\section*{Silicide growth under an electric current}

A planar Pd$_2$Si layer of thickness $x$ lies between palladium and silicon. The coordinate $z$ runs from the Pd/Pd$_2$Si interface at $z=0$ to the Pd$_2$Si/Si interface at $z=x$. The model rests on these premises:
\begin{itemize}
\item Pd is the one mobile species, and Si atoms in the silicide stay in place.
\item Pd$_2$Si is the one silicide present. Pure Pd and pure Si remain on its two sides.
\item Both interfaces are in local equilibrium, so transport through the layer controls growth.
\item The number density $C$ of Pd atoms in the silicide is constant, while their chemical potential $\mu$ may vary with $z$.
\item Temperature $T$, resistivity $\rho$, effective charge number $Z^*$ and diffusion coefficient $D$ are constant.
\end{itemize}
The elementary charge is $e>0$, and $j>0$ is the magnitude of the current density. A Pd flux $J$ is positive when it runs towards silicon.

\subsection*{Problem 1. The chemical drive}

Let $\Delta G_f<0$ be the Gibbs energy of formation of one Pd$_2$Si formula unit from pure Pd and pure Si. Find the drop $\Delta\mu=\mu(0)-\mu(x)$ for one Pd atom.

\textbf{Pause and predict.} Is the drop equal to $|\Delta G_f|$, or to a fraction of it?

\textbf{Solution.} At $z=0$ the silicide is in equilibrium with pure Pd, so $\mu(0)=\mu_{\mathrm{Pd}}^0$. At $z=x$ it is in equilibrium with pure Si. If $g$ is the Gibbs energy of one formula unit, then
\begin{equation}
2\mu(x)+\mu_{\mathrm{Si}}^0=g .
\end{equation}
Solving for $\mu(x)$ and subtracting gives
\begin{equation}
\Delta\mu=\mu_{\mathrm{Pd}}^0-\frac{g-\mu_{\mathrm{Si}}^0}{2}
=-\frac{g-2\mu_{\mathrm{Pd}}^0-\mu_{\mathrm{Si}}^0}{2}
=\frac{|\Delta G_f|}{2}.
\label{eq:drop}
\end{equation}
The drop is half of $|\Delta G_f|$, because two Pd atoms share the energy released by one formula unit. It does not depend on $x$.

\subsection*{Problem 2. From flux to growth rate}

The current exerts a force of magnitude
\begin{equation}
F=|Z^*|e\rho j
\label{eq:force}
\end{equation}
on each mobile atom. Let $\sigma=+1$ if this force points towards silicon (aiding current) and $\sigma=-1$ if it points towards palladium (opposing current). The mobility of a Pd atom, its drift velocity per unit force, is $D/(k_BT)$. Find $dx/dt$.

\textbf{Pause and predict.} As the layer thickens, which contribution weakens: the chemical one, the electrical one, or both?

\textbf{Solution.} The total force on an atom is $-d\mu/dz+\sigma F$, so the flux relative to the silicide lattice is
\begin{equation}
J=\frac{CD}{k_BT}\left(-\frac{d\mu}{dz}+\sigma F\right).
\label{eq:flux}
\end{equation}
Since $C$ does not change with time inside the layer, conservation of Pd makes $J$ independent of $z$. With constant $D$ and $F$, the gradient $d\mu/dz$ is then independent of $z$ too, and $-d\mu/dz=\Delta\mu/x$.

Pd atoms that arrive at $z=x$ react with silicon to form new silicide. Each of them adds the volume $1/C$ of silicide. Over unit area the thickness therefore grows at the rate $J/C$:
\begin{equation}
\frac{dx}{dt}=\frac{D}{k_BT}\left(\frac{\Delta\mu}{x}+\sigma F\right).
\label{eq:rate}
\end{equation}
The chemical contribution weakens as $1/x$. The electrical one keeps its value, because the field $\rho j$ does not depend on the thickness.

\subsection*{Problem 3. The length and the speed}

Rewrite the rate law with one length and one speed. Then find the thickness at which an opposing current balances the chemical drive, and decide whether that balance is stable.

\textbf{Pause and predict.} If $D$ were doubled, would the balance thickness change?

\textbf{Solution.} Define
\begin{equation}
x_c=\frac{\Delta\mu}{|Z^*|e\rho j},\qquad
v=\frac{D\,|Z^*|e\rho j}{k_BT}.
\label{eq:defs}
\end{equation}
Here $v$ is the growth speed that the electrical force alone would produce. Equation \eqref{eq:rate} becomes
\begin{equation}
\frac{dx}{dt}=v\left(\frac{x_c}{x}+\sigma\right).
\label{eq:scaled}
\end{equation}
For $\sigma=-1$ the rate vanishes at $x=x_c$. It is positive for $x<x_c$ and negative for $x>x_c$, so the layer moves towards $x_c$ from either side. The balance is stable. Thinning from above means that Pd drifts back to the palladium side while silicide decomposes at the silicon interface, which local equilibrium permits.

Doubling $D$ doubles $v$ and leaves $x_c$ unchanged. The reason is visible in Eq.~\eqref{eq:flux}: zero flux requires $d\mu/dz=-F$ at each point, whatever the positive mobility is. Integration over the layer gives $\Delta\mu=Fx_c$.

The definition of $x_c$ also yields a threshold. Under an opposing current, a layer of thickness $h$ grows if
\begin{equation}
jh<\frac{\Delta\mu}{|Z^*|e\rho}
\label{eq:threshold}
\end{equation}
and thins if the inequality is reversed.

\subsection*{Problem 4. The aiding current}

Integrate Eq.~\eqref{eq:scaled} for $\sigma=+1$ with $x(0)=0$.

\textbf{Pause and predict.} At late times the growth rate tends to $v$. Does the thickness then stay within a fixed distance of $vt$?

\textbf{Solution.} Separate the variables and split the fraction:
\begin{equation}
v\,dt=\frac{x\,dx}{x+x_c}=\left(1-\frac{x_c}{x+x_c}\right)dx .
\end{equation}
Integration from zero thickness gives
\begin{equation}
x-x_c\ln\!\left(1+\frac{x}{x_c}\right)=vt .
\label{eq:aid}
\end{equation}
The lead over pure drift is
\begin{equation}
x-vt=x_c\ln\!\left(1+\frac{x}{x_c}\right),
\end{equation}
which grows without bound as $x$ grows. The rate approaches $v$, but the excess rate $vx_c/x$ falls too slowly for its accumulated effect to stay finite. At $x=x_c$ the chemical and electrical contributions are equal, and the growth rate is $2v$.

\subsection*{Problem 5. The opposing current}

Integrate Eq.~\eqref{eq:scaled} for $\sigma=-1$ with $x(0)=0$. Describe the approach to $x_c$, and treat a layer that starts with thickness $h>x_c$.

\textbf{Pause and predict.} Does the growing layer reach $x_c$ at a finite time?

\textbf{Solution.} For $0\le x<x_c$,
\begin{equation}
v\,dt=\frac{x\,dx}{x_c-x}=\left(-1+\frac{x_c}{x_c-x}\right)dx ,
\end{equation}
and therefore
\begin{equation}
-x-x_c\ln\!\left(1-\frac{x}{x_c}\right)=vt .
\label{eq:opp}
\end{equation}
As $x\to x_c$ the logarithm diverges, so $t\to\infty$. The stationary thickness is a limit that the growing layer does not reach at any finite time. To see how the gap closes, solve Eq.~\eqref{eq:opp} for the logarithm and exponentiate:
\begin{equation}
1-\frac{x}{x_c}=\exp\!\left(-\frac{x}{x_c}-\frac{vt}{x_c}\right).
\end{equation}
At late times $x/x_c$ in the exponent tends to 1, which leaves
\begin{equation}
1-\frac{x}{x_c}\simeq \exp\!\left(-1-\frac{vt}{x_c}\right).
\label{eq:late}
\end{equation}
The gap closes exponentially with the time constant
\begin{equation}
t_c=\frac{x_c}{v}=\frac{k_BT\,\Delta\mu}{D\,(|Z^*|e\rho j)^2}.
\label{eq:tc}
\end{equation}
With the other parameters fixed, doubling $j$ halves $x_c$ and divides $t_c$ by 4.

For a start at $h>x_c$, the same integrand taken from $h$ to $x$, with $x_c<x\le h$, gives
\begin{equation}
h-x+x_c\ln\!\left(\frac{h-x_c}{x-x_c}\right)=vt .
\label{eq:thin}
\end{equation}
Both terms on the left grow as $x$ falls, and the logarithm diverges at $x_c$. The thinning layer also takes infinite time to reach the stationary thickness.

\subsection*{Problem 6. The first sign of the current}

Find the thickness at early times, including the first correction due to the current.

\textbf{Pause and predict.} Drift alone would produce the thickness $vt$. Does an aiding current add $vt$ to the thickness of the current-free layer, more than that, or less?

\textbf{Solution.} Set $s=x/x_c$ and $\tau=vt/x_c$. Equations \eqref{eq:aid} and \eqref{eq:opp} then share the form
\begin{equation}
\tau=\sigma s-\ln(1+\sigma s)
=\frac{s^2}{2}-\sigma\frac{s^3}{3}+O(s^4),
\label{eq:unified}
\end{equation}
where $\sigma^2=1$ was used. Let $a=\sqrt{2\tau}$ and try $s=a+ba^2+O(a^3)$. Substitution gives
\begin{equation}
\frac{a^2}{2}=\frac{a^2}{2}+\left(b-\frac{\sigma}{3}\right)a^3+O(a^4),
\end{equation}
so $b=\sigma/3$. In the original variables,
\begin{equation}
x=\sqrt{2vx_ct}+\frac{2}{3}\,\sigma vt+O(t^{3/2}).
\label{eq:early}
\end{equation}
The first term is parabolic growth. Its coefficient,
\begin{equation}
2vx_c=\frac{2D\Delta\mu}{k_BT},
\label{eq:parabola}
\end{equation}
does not contain $j$, and Eq.~\eqref{eq:rate} with $F=0$ gives the same parabola for the current-free layer.

An aiding current thus adds $\tfrac23vt$ to leading order, which is less than $vt$. The missing third comes from feedback. Write $x=x_0+\delta$ with $x_0^2=2vx_ct$, and keep terms linear in the small $\delta$. The rate law gives
\begin{equation}
\frac{d\delta}{dt}=\sigma v-\frac{vx_c}{x_0^2}\,\delta
=\sigma v-\frac{\delta}{2t}.
\end{equation}
Extra thickness weakens the chemical gradient and so slows diffusion. The solution that vanishes at $t=0$ is $\delta=\tfrac23\sigma vt$, in agreement with Eq.~\eqref{eq:early}. To this order, layers grown under the two polarities differ in thickness by
\begin{equation}
x_{+}-x_{-}\simeq\frac{4}{3}\,vt .
\label{eq:split}
\end{equation}

\subsection*{Problem 7. A current-stressed Pd$_2$Si contact}

A model Pd$_2$Si contact is held at 500 K and carries a current density of 10⁷ A/cm$^2$. The following parameters are assumed:
\begin{itemize}
\item formation energy magnitude $|\Delta G_f|=$ 1.2 eV per formula unit;
\item resistivity $\rho=$ 300 $\Omega\,$nm;
\item effective charge number of Pd negative, with $|Z^*|=$ 10;
\item diffusion coefficient $D=$ 1 nm$^2$/s.
\end{itemize}
The numerical results below belong to this model contact.

(a) Which current direction opposes growth? (b) Find $x_c$, $v$ and $t_c$. (c) Starting without silicide, how thick is the layer after 36000 s for each polarity and without current? (d) How long does the opposed layer take to reach the fraction 0.9 of $x_c$? (e) What opposing current density makes 500 nm the stationary thickness?

\textbf{Pause and predict.} For part (d), will the current-free layer need more or less time to reach the same thickness?

\textbf{Solution.} (a) The force on a Pd atom is $Z^*e$ times the electric field. For negative $Z^*$ it points against the conventional current. Growth is opposed when the force points towards palladium, hence when conventional current runs from palladium to silicon. The reverse current aids growth.

(b) Equation \eqref{eq:drop} gives $\Delta\mu=$ 0.600 eV, and Eq.~\eqref{eq:force} gives a force of 0.300 meV/nm. From Eqs.~\eqref{eq:defs} and \eqref{eq:tc},
\begin{itemize}
\item the stationary thickness is $x_c=$ 2000 nm;
\item the drift growth speed is $v=$ 0.00696 nm/s;
\item the time constant is $t_c=$ 2.87 × 10⁵ s.
\end{itemize}

(c) The scaled time is $\tau=vt/x_c=$ 0.125. Solving Eqs.~\eqref{eq:aid} and \eqref{eq:opp} numerically for $x$, and using Eq.~\eqref{eq:parabola} for the current-free layer, gives

\begin{center}
\begin{tabular}{lll}
Current & Growth law & Thickness (nm)\\
\hline
aiding & $x-x_c\ln(1+x/x_c)=vt$ & 1170\\
none & $x^2=2D\Delta\mu\,t/(k_BT)$ & 1000\\
opposing & $-x-x_c\ln(1-x/x_c)=vt$ & 842
\end{tabular}
\end{center}

The two polarities differ by 333 nm. The early-time estimate of Eq.~\eqref{eq:split} gives 334 nm, which agrees to within 1\,\%.

Layer thickness $x$ is plotted against time on logarithmic axes for both polarities at 10⁷ A/cm$^2$ and for the current-free layer, all at 500 K with the assumed parameters above. The three curves nearly coincide at early times, where growth is parabolic. Later the aided layer pulls ahead of the current-free one, while the opposed layer levels off towards $x_c=$ 2000 nm.

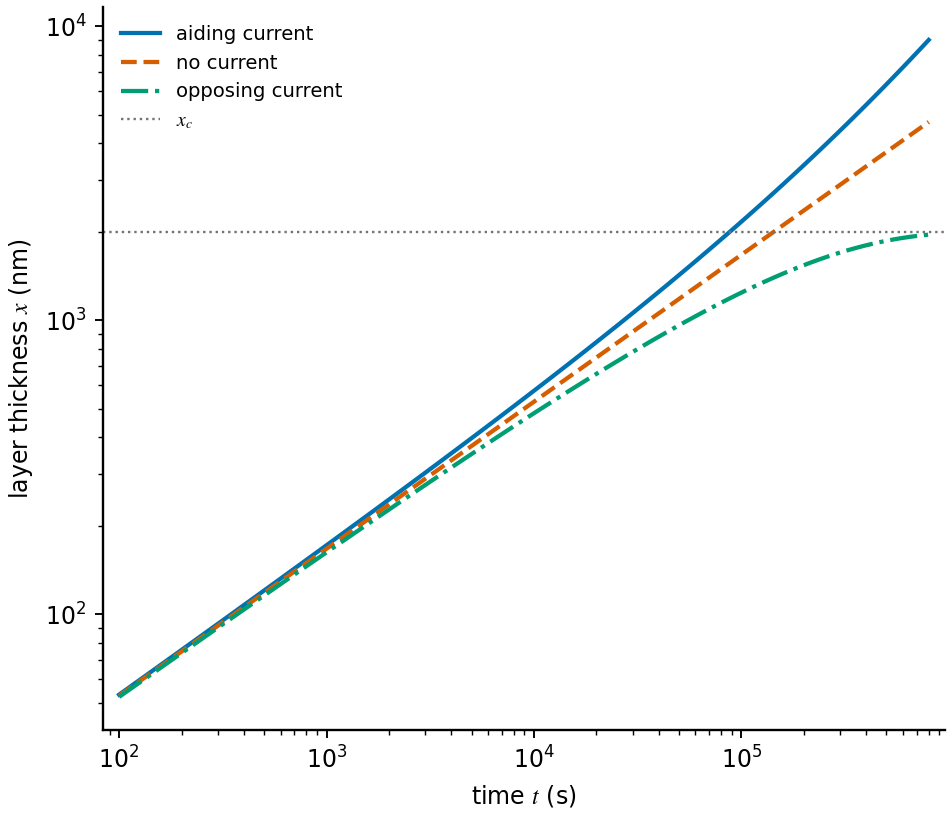

(d) Inserting $x=fx_c$ with $f=$ 0.9 into Eq.~\eqref{eq:opp} gives
\begin{equation}
t=t_c\left[-f-\ln(1-f)\right],
\end{equation}
which is 4.03 × 10⁵ s. Without current the same thickness takes
\begin{equation}
t=\frac{(fx_c)^2}{2vx_c}=\frac{f^2}{2}\,t_c ,
\end{equation}
or 1.16 × 10⁵ s. The current-free layer needs less time. The opposing current lengthens the growth to this thickness by a factor of 3.46.

(e) Setting $x_c=h$ in Eq.~\eqref{eq:defs} and solving for the current density gives
\begin{equation}
j_h=\frac{\Delta\mu}{|Z^*|e\rho h},
\end{equation}
which is 4.00 × 10⁷ A/cm$^2$ for $h=$ 500 nm. By Eq.~\eqref{eq:threshold}, a layer of this thickness grows under a smaller opposing current density and thins under a larger one.